## Density-density approximation for a d⁶ defect shell

### Problem

A transition-metal defect in a semiconductor is modelled as an isolated shell of $M=5$ degenerate d orbitals holding $n=6$ electrons. Crystal field, spin-orbit coupling and hybridisation with the host are set to zero.

Data:

- assumed intra-orbital repulsion $U=4.0$ eV and Hund coupling $J=0.7$ eV
- assumed spin $g$ factor $g=2$; the field couples to the spin alone
- temperature $T=300$ K, field $B=1$ T along the quantisation axis $z$

The full interaction is of Kanamori form with $U'=U-2J$:

$$H=H_{dd}-J\sum_{m\neq m'}d^\dagger_{m\uparrow}d_{m\downarrow}d^\dagger_{m'\downarrow}d_{m'\uparrow}+J\sum_{m\neq m'}d^\dagger_{m\uparrow}d^\dagger_{m\downarrow}d_{m'\downarrow}d_{m'\uparrow}.$$

$H_{dd}$ assigns to each electron pair the energy

- $U$ in the same orbital,
- $U-2J$ in different orbitals with opposite spins,
- $U-3J$ in different orbitals with equal spins.

The density-density approximation keeps $H_{dd}$ and drops the spin-flip and pair-hopping sums.

Find, for $H$ and for $H_{dd}$:

1. the two-electron levels and their mean;
2. the d⁶ ground energy, charging gap and first excitation energy;
3. the d⁶ ground degeneracy, entropy and field-induced moment.

Spins are in units of $\hbar$. Energies omit the one-body term proportional to $n$, which cancels from all the differences below.

### Solution

**Both Hamiltonians in closed form.** Let $N$ be the electron number operator, with value $n$, and $D$ the number of doubly occupied orbitals. Count $U-3J$ for every pair, add $J$ for every opposite-spin pair, and add a further $2J$ for every doubly occupied orbital:

$$H_{dd}=(U-3J)\frac{N(N-1)}2+J\left(\frac{N^2}4-S_z^2\right)+2JD,$$

since $N_\uparrow N_\downarrow=N^2/4-S_z^2$.

*Spin flip.* With $S^+_m=d^\dagger_{m\uparrow}d_{m\downarrow}$ the sum is $-J(S^+S^--\sum_mS^+_mS^-_m)$. Here

- $S^+S^-=\mathbf S^2-S_z^2+S_z$;
- $\sum_mS^+_mS^-_m$ counts singly occupied orbitals with spin up, $N/2-D+S_z$.

The term equals $-J(\mathbf S^2-S_z^2-N/2+D)$.

*Pair hopping.* With $P^\dagger=\sum_md^\dagger_{m\uparrow}d^\dagger_{m\downarrow}$ the term equals $J(P^\dagger P-D)$.

In the sum, $S_z^2$ and $D$ cancel:

$$H=(U-3J)\frac{N(N-1)}2+J\left[\frac N2\left(\frac N2+1\right)-\mathbf S^2+P^\dagger P\right].$$

**1. Two electrons.** For $H$, triplets have $P^\dagger P=0$. Among the singlets, $P^\dagger|0\rangle$ has $P^\dagger P=M$ and the others have 0. For $H_{dd}$ the levels are the pair energies themselves.

| Hamiltonian | Level | Energy (eV) | States |
|---|---|---|---|
| $H$ | $U-3J$ | 1.90 | 30 |
| $H$ | $U-J$ | 3.30 | 14 |
| $H$ | $U+4J$ | 6.80 | 1 |
| $H_{dd}$ | $U-3J$ | 1.90 | 20 |
| $H_{dd}$ | $U-2J$ | 2.60 | 20 |
| $H_{dd}$ | $U$ | 4.0 | 5 |

The dropped terms have no diagonal elements in the occupation basis, so the trace is unchanged. Averaging over the $M(2M-1)$ two-electron states gives, for both,

$$\bar U=\frac{MU+M(M-1)(2U-5J)}{M(2M-1)}=U-\frac{5(M-1)}{2M-1}J=2.44\ \text{eV}.$$

**2. Ground energy.** Take $J>0$ and define $k=\max(0,n-M)$. At least $k$ orbitals are doubly occupied, so

$$S\le\frac n2-D\le S_0,\qquad S_0=\frac n2-k .$$

The commutator $[P,P^\dagger]=M-N$ gives $P^\dagger P=PP^\dagger+n-M$. Both $P^\dagger P$ and $PP^\dagger$ are non-negative, hence $P^\dagger P\ge k$.

States with $D=k$ and all single spins aligned reach both bounds: for $k>0$ no orbital is empty, so a removed pair can return to its own orbital alone. The lowest bracket in $H$ is

$$\frac n2\left(\frac n2+1\right)-S_0(S_0+1)+k=k(n-k+2).$$

For $H_{dd}$, $|S_z|\le S_0$ and $D\ge k$ give the same number, $n^2/4-S_0^2+2k=k(n-k+2)$. Thus both Hamiltonians have

$$E_n=(U-3J)\frac{n(n-1)}2+Jk(n-k+2).$$

For d⁶, $k=1$ and $S_0=2$:

$$E_6=15(U-3J)+7J=33.4\ \text{eV}.$$

**Charging gap.** Define $\Delta_n=E_{n+1}+E_{n-1}-2E_n$. For $n=5,6,7$ the last term of $E_n$ is $0,7J,14J$, which is linear in $n$ and drops out:

$$\Delta_6=U-3J=1.90\ \text{eV}.$$

At half filling, $n=5$, the last term contributes $7J$, so $\Delta_5=U+4J=6.80$ eV. Both gaps are the same for $H$ and $H_{dd}$.

**First excitation at d⁶.** The ground state has bracket 7 in both cases.

- $H$: $S=2$ forces the ground manifold. The next value, $S=1$ with $P^\dagger P=1$, has bracket $12-2+1=11$. The excitation costs $4J=2.80$ eV.
- $H_{dd}$: $|S_z|=2$ forces the ground manifold. The next value, $|S_z|=1$ with $D=1$, has $9-1+2=10$. The excitation costs $3J=2.10$ eV.

The approximation therefore lowers the first excitation energy by $J$.

**3. Degeneracy and entropy.** The doubly occupied orbital can be chosen in 5 ways. $H$ keeps all $2S_0+1=5$ spin projections in the ground manifold; $H_{dd}$ keeps $S_z=\pm2$. The degeneracies are $5\cdot5$ and $5\cdot2$.

The shell has 210 six-electron states. The excited share is in both cases below

$$\frac{200}{5\cdot2}\,e^{-3J/k_BT}=1.1 × 10⁻³⁴,$$

so the ground manifold is used alone:

$$\frac{\mathcal S}{k_B}=\ln(5\cdot5)=3.22\quad(H),\qquad \frac{\mathcal S}{k_B}=\ln(5\cdot2)=2.30\quad(H_{dd}).$$

At half filling the orbital factor is 1 and $S_0=M/2$. The ground-manifold entropy is then $k_B\ln(M+1)=k_B\ln6$ for $H$ and $k_B\ln2$ for $H_{dd}$.

**Moment.** $S_z$ commutes with both Hamiltonians and $\langle S_z\rangle=0$ at zero field. To first order in $B$,

$$\mu=\frac{g^2\mu_B^2B}{k_BT}\langle S_z^2\rangle .$$

- $H$: $\langle S_z^2\rangle=S_0(S_0+1)/3=2$, so $\mu=0.0179\,\mu_B$.
- $H_{dd}$: $\langle S_z^2\rangle=S_0^2=4$, so $\mu=0.0358\,\mu_B$.

The Curie constant along $z$ is raised by

$$\frac{S_0^2}{S_0(S_0+1)/3}=\frac{3S_0}{S_0+1}=2 .$$

The first-order expansion in $B$ gives the initial slopes of the moment; the figure shows the moment of the d⁶ ground manifold without this expansion, against $g\mu_BB/k_BT$ for $g=2$ and $S_0=2$. The curve for $H_{dd}$ starts twice as steeply as that for $H$, but both approach the same saturation moment $gS_0\mu_B$, so the error of the approximation fades in strong fields. The given field and temperature correspond to $g\mu_BB/k_BT=0.00448$, well inside the linear range.

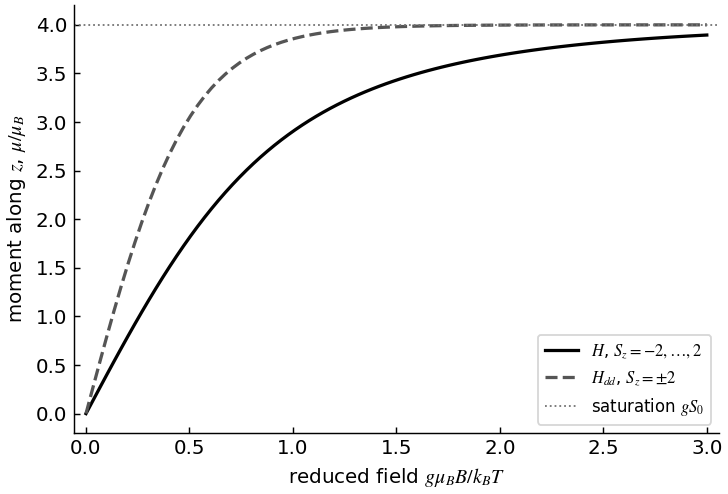

### Result

| d⁶ quantity | $H$ | $H_{dd}$ |
|---|---|---|
| Ground energy (eV) | 33.4 | 33.4 |
| Charging gap (eV) | 1.90 | 1.90 |
| First excitation (eV) | 2.80 | 2.10 |
| Spin degeneracy | 5 | 2 |
| Entropy ($k_B$) | 3.22 | 2.30 |
| Moment along $z$ ($\mu_B$) | 0.0179 | 0.0358 |

For this model shell the approximation preserves the ground energy, the charging gap and the mean interaction. It changes the excitation energies, the entropy and the spin response.